## Appendix: Layer resistivity and thickness from the spreading floor of planar contacts

### Data and premises

Two Mo pads lie on top of a thick n+ InGaAs subcollector, and a current flows from one pad to the other across a gap $d$. The system is treated as a model: a uniform layer of resistivity $\rho$ and thickness $t$ with an insulating lower face, equipotential pads, and specific contact resistance $\rho_c=0$. Pads and layer share the width $W$, so the flow is two-dimensional. The task is to find $\rho$ and $t$ from the resistance at several gaps.

The readings below were made for this exercise and rounded as data are. The width is 50 µm with standard error 0.1 µm, and each pad is 15 µm long in the current direction. Each resistance has an independent standard error $\sigma_R$ = 0.001 Ω. All gaps share one unknown offset $\delta$ (true gap minus stated gap) of mean zero and standard error $\sigma_\delta$ = 0.02 µm.

| Gap $d$ (µm) | Resistance $R$ (Ω) |
|---|---|
| 4.0 | 0.458 |
| 6.0 | 0.636 |
| 9.0 | 0.905 |
| 13.0 | 1.264 |
| 18.0 | 1.711 |

### One contact edge

Let the layer fill $0<y<t$, with a long contact on $y=t$, $x<0$. The potential $\phi$ obeys Laplace's equation, vanishes on the contact and has zero normal derivative on the remaining boundary. Far to the right its gradient is $G$, so the current per width flowing toward the contact is $Gt/\rho$. With $z=x+iy$, these conditions are met by

$$\phi+i\psi=\frac{2Gt}{\pi}\,\operatorname{arsinh}\!\left(e^{\pi z/2t}\right).$$

On $y=0$ the argument is real and $\psi=0$. On $y=t$ the argument is $is$ with $s=e^{\pi x/2t}$. For $x<0$ the function arsinh gives $i\arcsin s$, hence $\phi=0$. For $x>0$ it gives $\operatorname{arcosh}s+i\pi/2$, hence $\psi=Gt$. A constant $\psi$ along a boundary means that no current crosses it.

For large $x$, $\operatorname{arsinh}w\to\ln(2w)$ and therefore

$$\phi\to G\left(x+\frac{2\ln2}{\pi}\,t\right).$$

Division by the current per width shows that the edge adds a layer length of 0.441 $t$, or

$$R_{\rm edge}W=\frac{2\ln2}{\pi}\,\rho .$$

This is the spreading-resistance floor: it remains although $\rho_c=0$.

The values of $\psi$ on the contact also give the fraction of the current collected farther than $\ell$ from the edge, $(2/\pi)\arcsin(e^{-\pi\ell/2t})$.

### Two contacts at a finite gap

Let a second long contact begin at $x=d$. The map $\zeta=e^{\pi z/t}$ takes the layer to the upper half-plane, with contacts on $-1<\zeta<0$ and $\zeta<-\alpha$, where $\alpha=e^{\pi d/t}$. The complex potential $\Omega$ has

$$\frac{d\Omega}{d\zeta}\propto\frac{1}{\sqrt{\zeta(\zeta+1)(\zeta+\alpha)}} .$$

This derivative switches between real and imaginary at each contact end, so the layer becomes a rectangle. Its side from $\zeta>0$ measures the voltage, and its side from $-1<\zeta<0$ the current. The substitutions $\zeta=\tan^2\theta$ and $\zeta=-\sin^2\theta$ turn the ratio of these sides into

$$\frac{RW}{\rho}=\frac{K(1-1/\alpha)}{K(1/\alpha)},\qquad K(m)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-m\sin^2\theta}} .$$

Expansion for large $\alpha$ gives

$$\frac{RW}{\rho}=\frac dt+\kappa-\frac{1}{2\pi}e^{-\pi d/t}+O\!\left(e^{-2\pi d/t}\right),\qquad \kappa=\frac{4\ln2}{\pi}.$$

The constant $\kappa$ is twice the single-edge result. Without the exponential terms, $R$ is a straight line in $d$.

The closed form is compared with the straight line $d/t+\kappa$, both drawn as $RW/\rho$ against $d/t$ for long contacts with $\rho_c=0$. At small gaps the closed form falls below the line, which would overestimate the resistance there. The two approach each other as the gap widens, and at $d=t$ they differ by only 0.37 %.

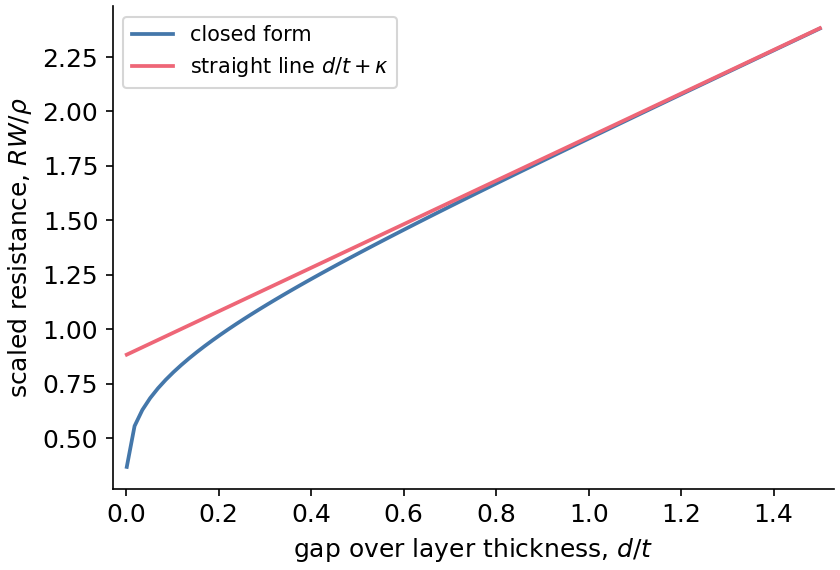

### Inference

Write $R=a+bd$. Comparison with the preceding expansion gives

$$b=\frac{\rho}{tW},\qquad a=\frac{\kappa\rho}{W},$$

and hence

$$\rho=\frac{Wa}{\kappa},\qquad t=\frac{X_0}{\kappa},\qquad X_0=\frac ab .$$

The length $X_0$ is the distance from $d=0$ to the point at negative $d$ where the line reaches $R=0$.

Let $\bar d$ and $\bar R$ be the means of the $N=5$ readings, and $S=\sum(d_i-\bar d)^2$. Least squares with equal errors gives $b=\sum(d_i-\bar d)(R_i-\bar R)/S$ and $a=\bar R-b\bar d$. The results are:

- slope $b$ = 0.08955 Ω/µm and intercept $a$ = 0.0993 Ω;
- sheet resistance $R_s=\rho/t=bW$ = 4.48 Ω per square;
- $X_0$ = 1.11 µm;
- **thickness $t$ = 1.26 µm**;
- **resistivity $\rho$ = 5.63 × 10⁻⁴ Ω cm**.

The floor of one edge is then $R_{\rm edge}W$ = 2.48 Ω µm.

The sum of squared residuals divided by $\sigma_R^2$ is 1.01, with three degrees of freedom. At the shortest gap, the closed form with $K$ differs from the line by less than one hundredth of $\sigma_R$ for the inferred parameters. In the long-contact solution, the fraction of current collected beyond one pad length is 4.6 × 10⁻⁹.

### How the errors carry through

The least-squares coefficients have

$$\operatorname{var}a=\sigma_R^2\left(\frac1N+\frac{\bar d^2}{S}\right),\quad
\operatorname{var}b=\frac{\sigma_R^2}{S},\quad
\operatorname{cov}(a,b)=-\frac{\sigma_R^2\bar d}{S}.$$

To first order, $dX_0=(da-X_0\,db)/b$. Squaring and averaging gives the part of the variance of $X_0$ due to the resistance readings:

$$\sigma_X^2=\frac{\sigma_R^2}{b^2}\left[\frac1N+\frac{(\bar d+X_0)^2}{S}\right].$$

A gap offset changes the line to $R=b(d+\delta+\kappa t)$. Thus $t=(X_0-\delta)/\kappa$ and $\rho=W(a-b\delta)/\kappa$. For independent errors in $R$, $\delta$ and $W$,

$$\sigma_t^2=\frac{\sigma_X^2+\sigma_\delta^2}{\kappa^2},$$

$$\sigma_\rho^2=\frac{W^2}{\kappa^2}\left(\operatorname{var}a+b^2\sigma_\delta^2\right)+\rho^2\frac{\sigma_W^2}{W^2}.$$

The resistance readings contribute 0.014 µm to $\sigma_t$, and the gap offset contributes the larger part, 0.023 µm. Together they give $\sigma_t$ = 0.027 µm. For the resistivity, $\sigma_\rho$ = 1.2 × 10⁻⁵ Ω cm.

The sheet resistance does not depend on $\delta$. Its standard error, $\sqrt{W^2\operatorname{var}b+b^2\sigma_W^2}$, is 0.010 Ω per square, and its relative error is smaller than that of $t$.

### What a thin-sheet analysis would report

A thin-sheet analysis takes the potential as uniform through the layer thickness. Under a long contact the potential relative to the metal then decays over $L_T=\sqrt{\rho_c/R_s}$, and each edge contributes $RW=\sqrt{R_s\rho_c}=R_sL_T$. This analysis reads $X_0$ as $2L_T$. Applied to a perfect contact, for which $X_0=\kappa t$, it returns

$$\rho_c^{\rm app}=R_s\frac{X_0^2}{4}=\left(\frac{2\ln2}{\pi}\right)^2R_st^2 ,$$

whose numerical prefactor is 0.195. The present data give $\rho_c^{\rm app}$ = 1.38 × 10⁻⁸ Ω cm², although the model has $\rho_c=0$.

### If the contact is not perfect

Suppose instead that the interface is ohmic with an unknown $\rho_c\ge0$. By Thomson's principle, the actual current distribution minimises the total dissipation at fixed total current. The interface adds a non-negative term to the dissipation of every admissible distribution, so the minimum cannot fall. At each gap, $R$ is therefore at least its value for $\rho_c=0$.

The slope at large gaps remains $\rho/(tW)$, so the intercept obeys $a\ge\kappa\rho/W$. For error-free data this means

$$t\le\frac{X_0}{\kappa},\qquad \rho\le\frac{Wa}{\kappa}.$$

The inferred thickness and resistivity thus become upper bounds, subject to the data errors above, when the premise $\rho_c=0$ is replaced by $\rho_c\ge0$.